# Uniform flux in a non-reactive cavity: SF₆ in re-entrant silicon

## Problem

A cavity in silicon is a sphere of radius $R$ = 500 nm, cut by the flat wafer surface. The cut is a circular opening of radius $a$ = 200 nm, and the sphere's centre lies below it, so the cavity is wider than its mouth. Outside is SF₆ gas with an isotropic Maxwell distribution at pressure $p$ = 1 Pa and temperature $T$ = 300 K. The molecular mass is $m$ = 146.06 amu.

The model has these premises:

- Molecules cross the cavity without colliding with each other.
- Every wall element re-emits SF₆ at the rate at which it receives it. There is no reaction, net sticking or surface migration.
- Re-emission is diffuse: the emitted flux per solid angle is proportional to the cosine of the angle from the surface normal.
- The state is steady.

For the free-flight check, take an assumed hard-sphere collision diameter $d$ = 0.5 nm.

1. Find the flux on each wall element.
2. Split it into molecules arriving directly from the gas and molecules arriving from other wall elements.
3. Find the mean number of wall impacts per entering molecule.
4. Repeat for an opening of radius 100 nm, with $R$ unchanged.

Here "flux" means the number of molecules striking unit surface area per unit time.

## Solution

### Open-field flux

A flat, unshadowed surface receives the flux

$$\Gamma_0=n\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi m k_BT}},$$

where $v$ is the velocity component towards the surface and $n=p/k_BT$.

With $m$ = 2.43 × 10⁻²⁵ kg and $k_BT$ = 4.14 × 10⁻²¹ J, the denominator is 7.94 × 10⁻²³ kg m s⁻¹. Since 1 Pa = 1 kg m⁻¹ s⁻², division gives

$\Gamma_0$ = 1.26 × 10²² m⁻² s⁻¹ = 1.26 × 10¹⁸ cm⁻² s⁻¹.

**Free-flight check.** The hard-sphere mean free path in the outside gas is $\lambda=k_BT/(\sqrt2\,\pi d^2p)$ = 3.73 mm. This is more than 1000 times the sphere's diameter, consistent with the first premise.

### Flux balance on a wall element

Let the intensity $I$ be the number of molecules per unit time, per unit solid angle and per unit area normal to their direction. Isotropic gas gives $\Gamma_0=\int I\cos\theta\,d\Omega=\pi I$ over a hemisphere, so $I=\Gamma_0/\pi$. A wall element $y$ receiving flux $G(y)$ re-emits with intensity $G(y)/\pi$.

Intensity is constant along a free path. The flux on element $x$ is therefore

$$G(x)=\int_{\text{opening}}\frac{\Gamma_0}{\pi}\cos\theta\,d\Omega+\int_{\text{walls}}\frac{G(y)}{\pi}\cos\theta\,d\Omega .$$

The opening and the walls together fill the hemisphere above $x$, and $\int\cos\theta\,d\Omega/\pi=1$ over that hemisphere. Hence $G=\Gamma_0$ satisfies the equation at every $x$.

**Uniqueness.** Write $G=\Gamma_0+u$ with $u$ bounded. Then $u(x)$ equals the wall integral of $u(y)\cos\theta\,d\Omega/\pi$. If the opening fills at least a share $f>0$ of the weighted hemisphere at each wall element, then

$$\sup|u|\le(1-f)\sup|u|,$$

so $u=0$.

For a shape with hidden corners, apply the equation repeatedly. The same conclusion follows if, after some fixed number of steps, at least a fixed positive share of the backward paths from every element has reached the opening. Under this condition, $G=\Gamma_0$ whatever the shape or aspect ratio.

### Direct share in the sphere

Two sphere elements separated by a chord $r$ both have $\cos\theta=r/2R$. Since $d\Omega=\cos\theta\,dA/r^2$,

$$\frac{\cos\theta\,d\Omega}{\pi}=\frac{\cos^2\theta\,dA}{\pi r^2}=\frac{dA}{4\pi R^2}.$$

Seen from any wall element, the opening covers the same directions as the missing spherical cap. The cap has height $h=R-\sqrt{R^2-a^2}$ and area $2\pi Rh$, so

$$f=\frac{2\pi Rh}{4\pi R^2}=\frac{h}{2R}.$$

For the first opening, $h$ = 41.7 nm and $f$ = 0.0417. This share is positive and the same at every wall element, so the uniqueness condition holds. The direct flux is $f\Gamma_0$, and the re-emitted flux is $(1-f)\Gamma_0$.

### Wall impacts

The wall area is $A_w=2\pi R(2R-h)$, and $a^2=h(2R-h)$. Dividing the total impact rate by the entry rate gives

$$N=\frac{\Gamma_0A_w}{\Gamma_0\pi a^2}=\frac{2R}{h}=\frac1f .$$

### Results

The aspect ratio is the depth $2R-h$ divided by the opening diameter $2a$.

| Quantity | First opening | Second opening |
|---|---:|---:|
| Opening radius (nm) | 200 | 100 |
| Aspect ratio | 2.40 | 4.95 |
| Direct flux (cm⁻² s⁻¹) | 5.25 × 10¹⁶ | 1.27 × 10¹⁶ |
| Re-emitted flux (cm⁻² s⁻¹) | 1.21 × 10¹⁸ | 1.25 × 10¹⁸ |
| Total flux (cm⁻² s⁻¹) | 1.26 × 10¹⁸ | 1.26 × 10¹⁸ |
| Mean wall impacts | 24.0 | 99.0 |

**Answer:** every wall element, including those under the overhang, receives $\Gamma_0$ = 1.26 × 10¹⁸ cm⁻² s⁻¹ for either opening. Narrowing the mouth lowers the direct flux, and the additional wall impacts restore the same total.

The total flux stays level as the mouth widens, while the direct flux rises and the re-emitted flux falls by the same amount. The three fluxes are plotted against the opening radius $a$ for SF₆ at $p$ = 1 Pa and $T$ = 300 K, with the sphere's radius held at $R$ = 500 nm.

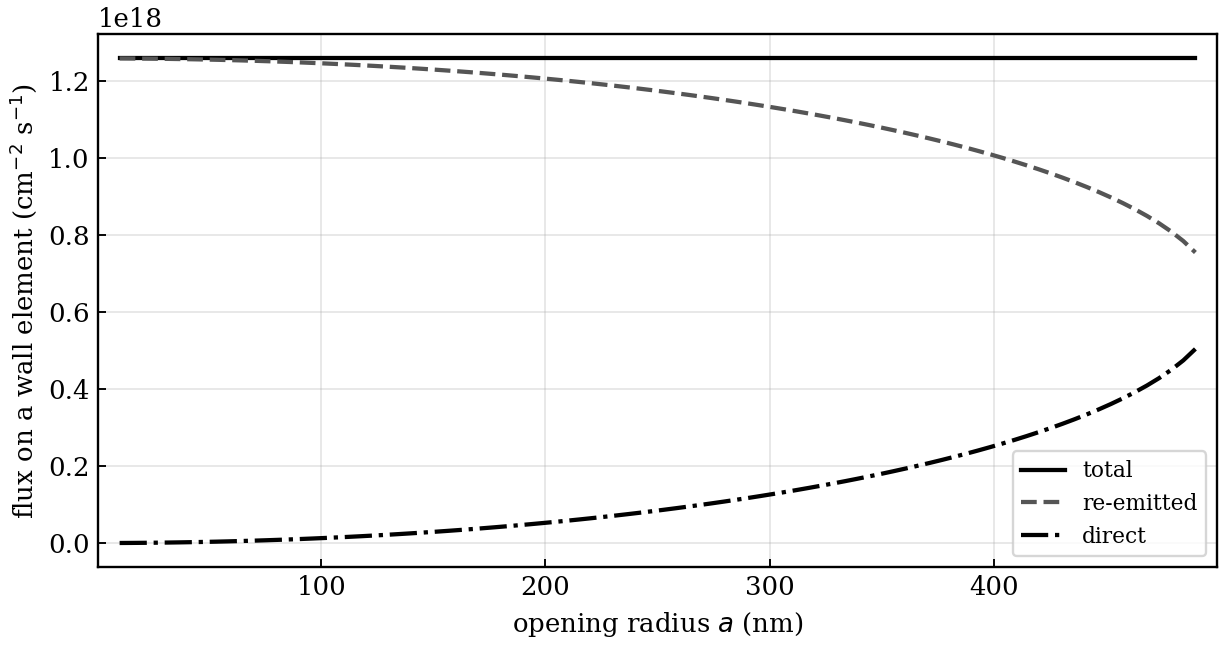

